Acoustic deformation potential of holes in diamond from a Hall mobility and a cyclotron resonance

**Data and question**

I treat holes in lightly boron-doped diamond at T = 300 K. The readings below are made for this exercise and rounded as data are; each ± is one standard deviation and includes the rounding.

- Weak-field Hall mobility: μ_H = 2500 ± 100 cm²/(V s).
- Cyclotron resonance at frequency f = 10¹² s⁻¹: absorption of circularly polarised radiation, turning with the holes, peaks at B = 25.1 ± 0.5 T.

I want the effective mass m and the magnitude of the deformation potential D. The errors in μ_H and B are independent; T, f and the elastic constants are held fixed.

**Model**

My premises are one isotropic parabolic band, nondegenerate holes, and scattering by longitudinal acoustic phonons alone. The phonons are in equipartition (kT ≫ ħω) and the collisions are quasi-elastic. The magnetic field leaves the scattering rate unchanged, and the holes move classically in it. I use SI units, with e > 0 and E measured from the band edge into the band.

For the stiffness I use the compiled 300 K values of the Ioffe Institute: C11 = 1079 GPa, C12 = 124 GPa, C44 = 578 GPa. A longitudinal strain along the unit vector n has stiffness

C(n) = C11 Σ n_i⁴ + 2(C12 + 2C44) Σ_{i<j} n_i² n_j².

Over all directions, n_i⁴ averages to 1/5 and n_i² n_j² to 1/15. My isotropic constant is this average:

C_l = (3C11 + 2C12 + 4C44)/5 = 1159 GPa.

**From scattering rate to mobility**

For a mode with ω = vq and ρv² = C_l, absorption and emission each carry the squared matrix element D²q²ħn/(2ρωV), where V is the volume and n = kT/(ħω). Their sum is D²kT/(C_l V), independent of angle. The factor 1 − cos θ in momentum relaxation therefore averages to 1. Multiplying by 2π/ħ and by the density of states for one spin gives

1/τ(E) = √2 m^(3/2) D² kT √E / (πħ⁴C_l).

So τ = τ_T (E/kT)^(−1/2), where τ_T is the value at E = kT. Let ⟨…⟩ be the average with weight E^(3/2) exp(−E/kT). Then

⟨τ⟩ = τ_T Γ(2)/Γ(5/2) = 4τ_T/(3√π),

and the drift mobility μ = e⟨τ⟩/m is

μ = 2√(2π) e ħ⁴ C_l / [3 m^(5/2) D² (kT)^(3/2)].

My reading is a Hall mobility, though. In a weak field μ_H = e⟨τ²⟩/(m⟨τ⟩), so

μ_H/μ = ⟨τ²⟩/⟨τ⟩² = Γ(3/2)Γ(5/2)/Γ(2)² = 3π/8.

The drift mobility is thus μ = 8μ_H/(3π) = 2120 cm²/(V s).

**Inverting for the mass**

With ω = 2πf and ω_c = eB/m, the absorption is proportional to ⟨τ/[1 + (ω − ω_c)²τ²]⟩. At fixed f, the term for each energy peaks at ω_c = ω, and so does their positively weighted average. Hence

m = eB/(2πf) = 0.703 m_e,

with m_e the free-electron mass. The spread of τ does not shift this result.

**Inverting for the deformation potential**

Putting μ = 8μ_H/(3π) into the mobility formula and solving for D gives

D² = π√(2π) e ħ⁴ C_l / [4 μ_H m^(5/2) (kT)^(3/2)],

|D| = 8.98 eV.

The data fix D² and leave the sign of D open. As a check, I put m and |D| back into the scattering rate and integrate over energy: the Hall mobility of the data returns.

**How the errors carry through**

I write s_μ = δμ_H/μ_H and s_B = δB/B. Since m ∝ B and D ∝ μ_H^(−1/2) m^(−5/4), to first order

δm/m = s_B,
(δD/D)² = s_μ²/4 + 25s_B²/16.

The results are

m = (0.703 ± 0.014) m_e,
|D| = (8.98 ± 0.29) eV.

The field contributes 2.5 % to the error of |D| and the mobility 2.0 %. A better field reading therefore has the larger error to remove.

Which pairs of m and |D| do the two readings allow? The curves give |D| against m for the measured μ_H and for one standard deviation to either side, at T = 300 K and C_l = 1159 GPa; the vertical lines mark the mass from the resonance and its error. Along each curve |D| falls as m rises, and going from one outer line to the other changes |D| more than going from one outer curve to the other at the central mass.

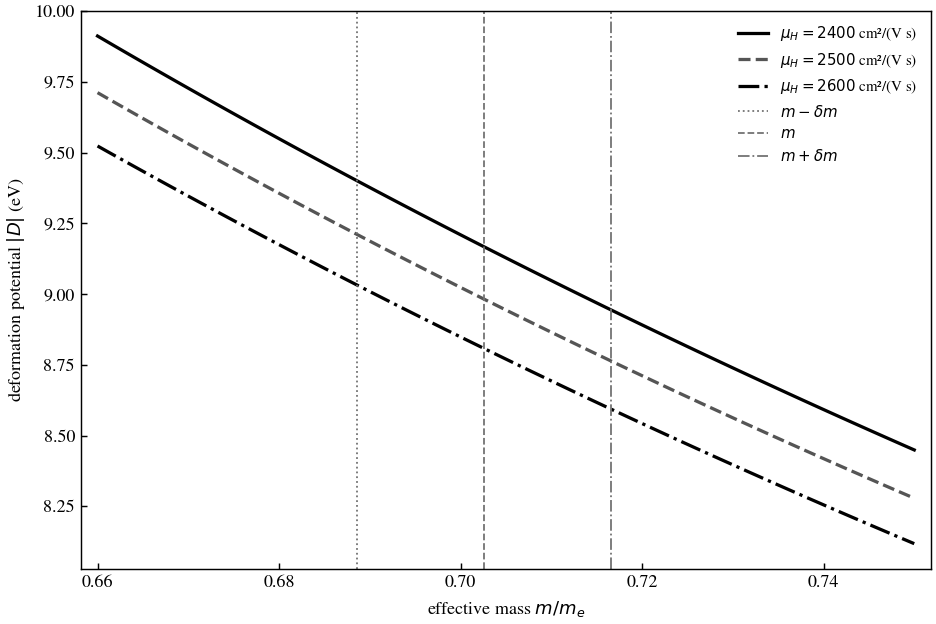

The two parameters share the error of B. The covariance of their relative errors is −5s_B²/4, and their correlation coefficient is −0.78. This matters when I use them together. The rate at E = kT contains m^(3/2)D², and in terms of the data it is

1/τ_T = π^(3/2) f/(μ_H B) = 8.87 × 10¹¹ s⁻¹.

Its relative error is √(s_μ² + s_B²) = 4.5 %. Treating m and D as independent would give √(s_μ² + 17s_B²/2) = 7.1 %. I therefore keep the covariance with the fitted pair.